## Appendix A. Tangent spaces and the projected gradient on the Stiefel and Grassmann manifolds

### A.1 Premises and conventions

Let $\chi_1,\dots,\chi_M$ be real, linearly independent basis functions. Their overlap matrix $S$ is then symmetric and positive definite. A closed-shell state has $N$ doubly occupied real orbitals, $1\le N<M$, whose expansion coefficients form the columns of the $M\times N$ matrix $C$. The orbitals are orthonormal when

$$C^TSC=I. \tag{A1}$$

The density matrix is defined without the spin factor, $P=CC^T$, so that $PSP=P$ and $\operatorname{tr}(PS)=N$. The energy is taken to be a smooth function $E(P)$ of a symmetric matrix. The Fock matrix $F$ is the symmetric matrix defined by the first variation

$$\delta E=2\operatorname{tr}(F\,\delta P). \tag{A2}$$

Restricted Hartree–Fock theory has this form. With the one-electron matrix $h$, the two-electron integrals $(\mu\nu|\lambda\sigma)$ in chemists' notation and the constant nuclear repulsion omitted,

$$E=2\operatorname{tr}(hP)+\operatorname{tr}[P\,G(P)],\qquad G(P)_{\mu\nu}=\sum_{\lambda\sigma}P_{\lambda\sigma}\,[2(\mu\nu|\lambda\sigma)-(\mu\lambda|\nu\sigma)]. \tag{A3}$$

The permutation symmetry of the integrals gives $\operatorname{tr}[P\,G(\delta P)]=\operatorname{tr}[\delta P\,G(P)]$. The two variations of the quadratic term are therefore equal, and (A2) holds with $F=h+G(P)$.

A gradient is defined relative to an inner product. For $M\times N$ matrices we use

$$\langle D_1,D_2\rangle=\operatorname{tr}(D_1^TSD_2),\qquad \|D\|^2=\langle D,D\rangle, \tag{A4}$$

which is the sum of the overlaps of the functions represented by corresponding columns. The Frobenius norm is written $\|B\|_F=[\operatorname{tr}(B^TB)]^{1/2}$.

### A.2 The Stiefel manifold and its tangent space

The solutions of (A1) form the Stiefel manifold. It is the zero set of the map $\Phi(C)=C^TSC-I$, which takes values in the symmetric $N\times N$ matrices, a space of dimension $N(N+1)/2$. Differentiating (A1) along a curve $C(t)$ on this set, with $C(0)=C$ and velocity $\dot C(0)=D$, gives

$$C^TSD+D^TSC=0. \tag{A5}$$

The left side is the derivative of $\Phi$ applied to $D$. This derivative is surjective: for any symmetric $\Sigma$, the choice $D=C\Sigma/2$ makes the left side equal to $\Sigma$. The $N(N+1)/2$ constraints are thus independent at every solution. By the regular value theorem the zero set is a smooth manifold, its tangent space at $C$ consists of all solutions of (A5), and its dimension is

$$d_{\mathrm{St}}=MN-\tfrac12N(N+1). \tag{A6}$$

To solve (A5), complete $C$ by $M-N$ orthonormal virtual orbitals $C_v$, so that the square matrix $T=(C\;\;C_v)$ obeys $T^TST=I$. Inverting this relation gives $TT^T=S^{-1}$, that is,

$$CC^T+C_vC_v^T=S^{-1}. \tag{A7}$$

Multiplying (A7) from the right by $SD$ decomposes an arbitrary $M\times N$ matrix as

$$D=CA+C_vK,\qquad A=C^TSD,\qquad K=C_v^TSD. \tag{A8}$$

Because $C^TSC_v=0$, the two parts are orthogonal and $\|D\|^2=\|A\|_F^2+\|K\|_F^2$. Condition (A5) becomes $A+A^T=0$ and leaves $K$ free. A tangent vector therefore has $N(N-1)/2$ components in the antisymmetric matrix $A$, which mixes occupied orbitals with each other, and $N(M-N)$ components in $K$, which mixes virtual orbitals into occupied ones. These counts add up to (A6).

### A.3 The Grassmann manifold

For real orbitals a unitary transformation of the occupied set is $C\to CQ$ with $Q$ an orthogonal $N\times N$ matrix. It preserves both (A1) and $P$. Conversely, let $C$ and $C'$ obey (A1) and have the same $P$. Then

$$C'=PSC'=CQ,\qquad Q=C^TSC',\qquad Q^TQ=C'^TSPSC'=I.$$

Density matrices thus correspond one to one to the classes $\{CQ\}$, and hence to the $N$-dimensional occupied subspaces. The set of these subspaces is the Grassmann manifold. Any unitarily invariant energy is constant on each class and so is a function on this manifold.

Its dimension follows from a coordinate chart. Let $C'$ span a subspace close enough to that of $C$ for $C^TSC'$ to be invertible. Expanding $C'$ by (A8) and multiplying from the right by $(C^TSC')^{-1}$ shows that the subspace is spanned by the columns of $C+C_vZ$, with a unique $(M-N)\times N$ matrix $Z$. These columns have the overlap matrix $I+Z^TZ$, so the density matrix is

$$P(Z)=(C+C_vZ)(I+Z^TZ)^{-1}(C+C_vZ)^T.$$

This map is smooth for every $Z$, and it has the smooth inverse $Z=[C_v^TSP(Z)SC]\,[C^TSP(Z)SC]^{-1}$. The entries of $Z$ are therefore local coordinates, and

$$d_{\mathrm{Gr}}=N(M-N)=d_{\mathrm{St}}-\tfrac12N(N-1). \tag{A9}$$

To relate the two tangent spaces, insert a tangent vector (A8) into $\delta P=DC^T+CD^T$. The term $C(A+A^T)C^T$ vanishes, leaving

$$\delta P=C_vKC^T+CK^TC_v^T,\qquad K=C_v^TS\,\delta P\,SC. \tag{A10}$$

The vectors $CA$, called vertical, do not change $P$ to first order. The vectors $C_vK$, called horizontal, are characterised by $C^TSD=0$, and by (A10) they correspond one to one to the tangent vectors $\delta P$ of the Grassmann manifold. At the equivalent point $CQ$ the same $\delta P$ is represented by $DQ$. Since $\langle D_1Q,D_2Q\rangle=\langle D_1,D_2\rangle$, the product (A4) of horizontal vectors is independent of the representative, and we adopt it as the Grassmann metric.

### A.4 The projected gradient

For an arbitrary variation $D$ of $C$, equation (A2) and the symmetry of $F$ give

$$\delta E=2\operatorname{tr}[F(DC^T+CD^T)]=4\operatorname{tr}(D^TFC)=\langle D,Y\rangle,\qquad Y=4S^{-1}FC. \tag{A11}$$

Thus $Y$ is the unconstrained gradient. One factor of 2 comes from double occupation and the other from the two appearances of $C$ in $P$.

The gradient on the Stiefel manifold is the tangent vector $g$ for which $\delta E=\langle D,g\rangle$ for all tangent $D$. The difference $Y-g$ is then orthogonal to the tangent space, so $g$ is the orthogonal projection of $Y$ onto that space. Symmetric and antisymmetric matrices are orthogonal under the trace. By (A8), the normal space consequently consists of the matrices $C\Sigma$ with symmetric $\Sigma$, and the projection of any matrix $B$ is

$$\Pi(B)=B-\tfrac12C\,(C^TSB+B^TSC). \tag{A12}$$

For $B=Y$ the matrix $C^TSY=4C^TFC$ is already symmetric, so the projection removes the whole occupied component. With (A7),

$$g=4\,(S^{-1}-CC^T)FC=4\,C_vF_{vo},\qquad F_{vo}=C_v^TFC. \tag{A13}$$

The first form requires no virtual orbitals. The second shows that $g$ is horizontal, so it also represents the gradient on the Grassmann manifold. Under $C\to CQ$ the matrices $P$ and $F$ are unchanged and $g\to gQ$, as Section A.3 requires of such a representative. For $g\neq0$, the Cauchy–Schwarz inequality shows that $-g/\|g\|$ is the unit tangent vector of steepest descent.

To pass to an orthonormal basis, choose a fixed matrix $L$ with $L^TSL=I$, for instance $S^{-1/2}$, and define

$$\tilde C=L^{-1}C,\qquad \tilde F=L^TFL,\qquad \tilde P=\tilde C\tilde C^T.$$

Then $\tilde C^T\tilde C=I$ and $S^{-1}=LL^T$. Multiplying (A13) from the left by $L^{-1}$ gives

$$\tilde g=L^{-1}g=4\,(I-\tilde C\tilde C^T)\,\tilde F\tilde C,\qquad \|\tilde g\|_F=\|g\|. \tag{A14}$$

### A.5 Stationarity and the commutator

Define the antisymmetric matrix

$$R=FPS-SPF,\qquad L^TRL=[\tilde F,\tilde P]. \tag{A15}$$

Since $PST=(C\;\;0)$, the first block column of $T^TFPST$ contains $C^TFC$ and $F_{vo}$, and the second is zero. Subtracting the transpose cancels the symmetric block $C^TFC$:

$$T^TRT=\begin{pmatrix}0&-F_{vo}^T\\ F_{vo}&0\end{pmatrix}.$$

The matrix $L^{-1}T$ is orthogonal, so $T^TRT$ and $L^TRL$ have the same Frobenius norm:

$$\|[\tilde F,\tilde P]\|_F^2=\operatorname{tr}(R^TS^{-1}RS^{-1})=2\|F_{vo}\|_F^2.$$

Equation (A13) gives $\|g\|^2=16\|F_{vo}\|_F^2$. At every point of the manifold, therefore,

$$\|g\|=\sqrt8\;\|[\tilde F,\tilde P]\|_F. \tag{A16}$$

In particular,

$$g=0\iff F_{vo}=0\iff FPS=SPF\iff[\tilde F,\tilde P]=0. \tag{A17}$$

In an orthonormal basis the projected gradient thus vanishes if and only if the Fock and density matrices commute.

Multiplying (A13) by $S$ shows that $g=0$ is also equivalent to $FC=SC\Lambda$ with $\Lambda=C^TFC$. An orthogonal $Q$ that diagonalises the symmetric matrix $\Lambda$ leaves $F$ unchanged. The columns $c_i$ of $CQ$ then satisfy the Roothaan equations $Fc_i=\varepsilon_iSc_i$.

Condition (A17) does not specify which eigenvectors are occupied. For the linear energy $E=2\operatorname{tr}(hP)$, where $F=h$ is fixed, any $N$ orthonormal eigenvectors give a stationary point. Replacing an occupied eigenvector $c_i$ by $c_i\cos\theta+c_a\sin\theta$, with $c_a$ an unoccupied one, changes this energy by

$$\Delta E=2(\varepsilon_a-\varepsilon_i)\sin^2\theta. \tag{A18}$$

The curvature at $\theta=0$ is $4(\varepsilon_a-\varepsilon_i)$, which is negative if $\varepsilon_a<\varepsilon_i$. A vanishing commutator is therefore necessary for a minimum but not sufficient.

### A.6 A descent step that preserves the constraint

For $g\neq0$ the straight step $C-\tau g$ leaves the manifold, because its overlap matrix is $I+\tau^2g^TSg$. To construct a curve that stays on it, put $X=4S^{-1}R$. Equations (A1), (A13) and (A15) give

$$XC=4(S^{-1}FC-CC^TFC)=g,\qquad X^TS=-SX.$$

Now define the Cayley transform

$$C(\tau)=W(\tau)\,C,\qquad W(\tau)=\left(I+\tfrac{\tau}{2}X\right)^{-1}\left(I-\tfrac{\tau}{2}X\right). \tag{A19}$$

The matrix $X=4L[\tilde F,\tilde P]L^{-1}$ is similar to a real antisymmetric matrix. Its eigenvalues are imaginary or zero, so the inverse exists for every real $\tau$. From $(I\pm\tau X/2)^TS=S(I\mp\tau X/2)$ it follows that $W^TS=SW^{-1}$, or $W^TSW=S$. Hence $C(\tau)$ obeys (A1) for all $\tau$. Its initial velocity is $-XC=-g$, and so

$$\left.\frac{dE}{d\tau}\right|_{\tau=0}=-\|g\|^2=-8\,\|[\tilde F,\tilde P]\|_F^2. \tag{A20}$$

A sufficiently small positive step lowers the energy at any point that is not stationary.

### A.7 Numerical illustration: the orbital space of H₂O in STO-3G

For the process gas H₂O, the STO-3G basis consists of the oxygen functions $1s$, $2s$, $2p_x$, $2p_y$, $2p_z$ and one $1s$ function on each hydrogen atom, so $M=7$. Ten electrons fill $N=5$ orbitals. The 35 entries of $C$ are subject to 15 constraints, which leaves a Stiefel manifold of dimension 20. Of its tangent directions, 10 are vertical, and the Grassmann manifold has dimension 10.

To evaluate the gradient we use a model in this space. All the following matrix elements are assumed parameters, not STO-3G integrals, and the resulting energies belong to the model. Energies are in hartree, $E_h$.

- **Overlap.** The diagonal of $S$ is 1. Each hydrogen function has overlap 0.4 with $2s$ and 0.2 with $2p_z$. The overlap with $2p_y$ is 0.3 for the first hydrogen function and its negative for the second. The two hydrogen functions have overlap 0.2, and all other elements vanish.
- **One-electron matrix.** The diagonal elements of $h$ are −20 for oxygen $1s$, −1.7 for $2s$, −1.0 for each $2p$ and −0.4 for hydrogen. Off the diagonal, $h_{\mu\nu}=-\kappa S_{\mu\nu}$ with $\kappa$ = 1.0.
- **Interaction.** The integrals $(\mu\mu|\mu\mu)$ equal $U$ = 0.5, and all others vanish. Equation (A3) then gives $E=2\operatorname{tr}(hP)+U\sum_\mu P_{\mu\mu}^2$ and $F_{\mu\nu}=h_{\mu\nu}+U\delta_{\mu\nu}P_{\mu\mu}$.

The smallest eigenvalue of $S$ is 0.460, so $S$ is positive definite. We start by occupying the five oxygen functions, a choice that satisfies (A1). The unconstrained gradient then has norm $\|Y\|$ = 78.2 $E_h$, and the projected gradient has norm $\|g\|$ = 1.35 $E_h$. A central difference of the energy along the curve (A19) gives the initial slope −1.81729 $E_h^2$, in agreement with the value −1.81729 $E_h^2$ from (A20).

The descent along the curve (A19) is plotted as the model energy against $\tau$, with $X$ held at its value for the starting point, where $E$ = -46.9 $E_h$. The energy leaves this point along the tangent of slope $-\|g\|^2$ given by (A20), then bends upward and passes through a minimum. The vertical line marks the step length chosen below, $\tau$ = 0.175 $E_h^{-1}$, which stops short of that minimum and lowers the energy by 0.213 $E_h$.

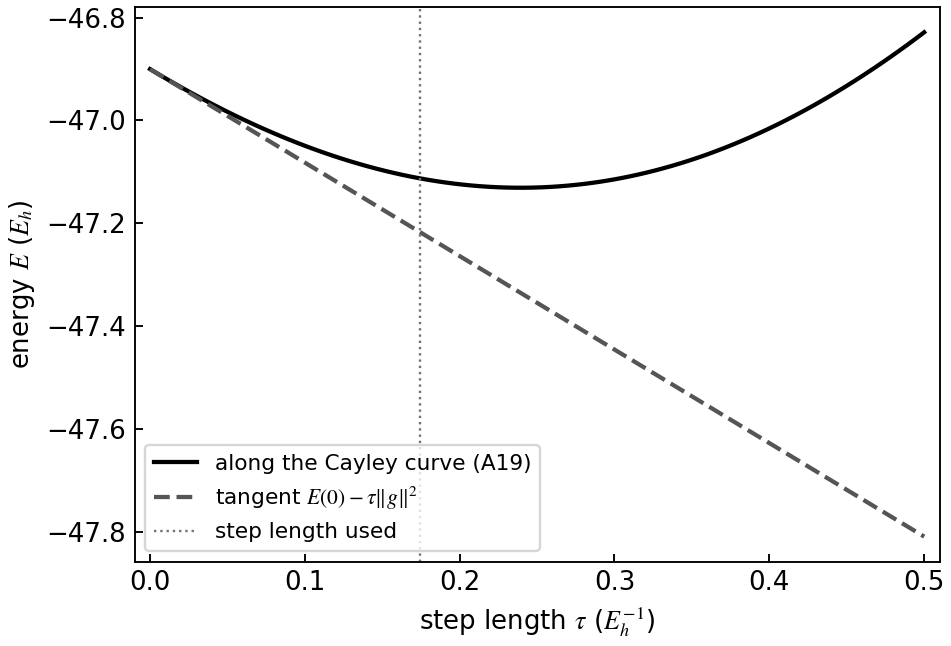

The oxygen $1s$ and $2p_x$ functions couple to no others in this model. Their rows and columns of $R$ vanish, and these two orbitals stay fixed under (A19). Let $\varepsilon_1\le\dots\le\varepsilon_7$ be the eigenvalues of $Fc=\varepsilon Sc$ at the starting point, where $\varepsilon_1$ belongs to the fixed $1s$ orbital. As step length we take the reciprocal of the largest curvature that (A18) gives for the remaining levels, $\tau=1/[4(\varepsilon_7-\varepsilon_2)]$ = 0.175 $E_h^{-1}$. We apply (A19) eight times, rebuilding $F$ after each step. In the table the gradient is evaluated from (A13) and the commutator separately from (A15).

| Step | Energy ($E_h$) | Gradient norm ($E_h$) | Commutator norm ($E_h$) | Ratio of norms |
|---|---|---|---|---|
| 0 | -46.900000 | 1.348 | 0.4766 | 2.828 |
| 1 | -47.112598 | 0.4983 | 0.1762 | 2.828 |
| 2 | -47.143915 | 0.2424 | 0.08572 | 2.828 |
| 4 | -47.153688 | 0.06024 | 0.02130 | 2.828 |
| 8 | -47.154286 | 0.002834 | 0.001002 | 2.828 |

The energy falls at each of the eight steps, and the two norms decrease in the fixed ratio $\sqrt8$ required by (A16). After the last step, $\operatorname{tr}\Lambda$ exceeds the sum of the five lowest eigenvalues of the final Fock matrix by 1.0 × 10⁻⁶ $E_h$. Occupying any other set of five eigenvectors would give an excess of at least the gap between its fifth and sixth eigenvalues, 0.333 $E_h$. The computed excess is less than a thousandth of this gap, so the final occupied subspace lies close to the one spanned by the five lowest eigenvectors of its own Fock matrix.